Lay a pencil across the two circles on the dotted line, then carry it to the squares and on to the diamonds. It fits each time. On this logarithmic axis equal lengths are equal energy ratios, so the yellow line, nearly three times as wide in electronvolts as the grey one, has the same relative width.

These are model spectra of silicon crystallites, with rough typical constants. Each crystallite emits one sharp line, with strength proportional to its volume, at a height above the bulk gap $E_g$ that follows a power law, $E-E_g\propto d^{-n}$. The diameters $d$ are Gaussian, and the standard deviation is always one seventh of the mean $d_0$. Only $d/d_0$ is then left to set the shape. Changing $d_0$ multiplies every energy above the gap by the same factor, and the whole curve slides.

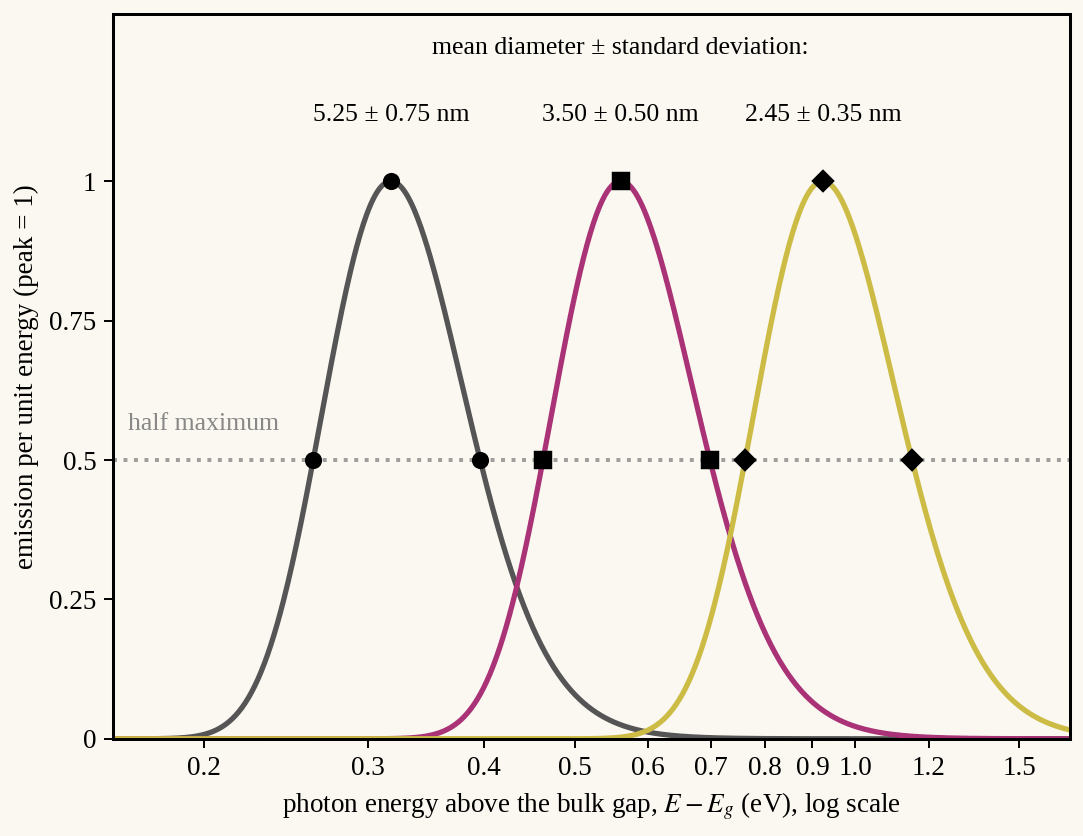

The length of the slide gives you $n$. From magenta to grey the mean diameter grows by a factor of 1.5. Read the two peak energies off the axis, take the logarithm of their ratio and divide by $\ln 1.5$. You should get about 1.4.

Now a batch that isn't drawn: $7.0\pm1.0$ nm. The relative spread is still one seventh, and the mean is twice the magenta one. So divide the energies at the three magenta squares by $2^{1.4}\approx2.6$. Your new peak should sit just above the 0.2 tick, and your upper half-maximum point almost on the left-hand grey circle. These two batches would therefore cross near half maximum, higher than either neighbouring pair does here.

Your new line is about 0.09 eV wide, and there the scaling meets its limit. In real porous silicon, crystallites of equal diameter already spread their emission over roughly 0.12 eV, through shape, surface and phonons. If that width stays fixed while the size-induced width shrinks, the pencil stops fitting, and it fails first for the large crystallites.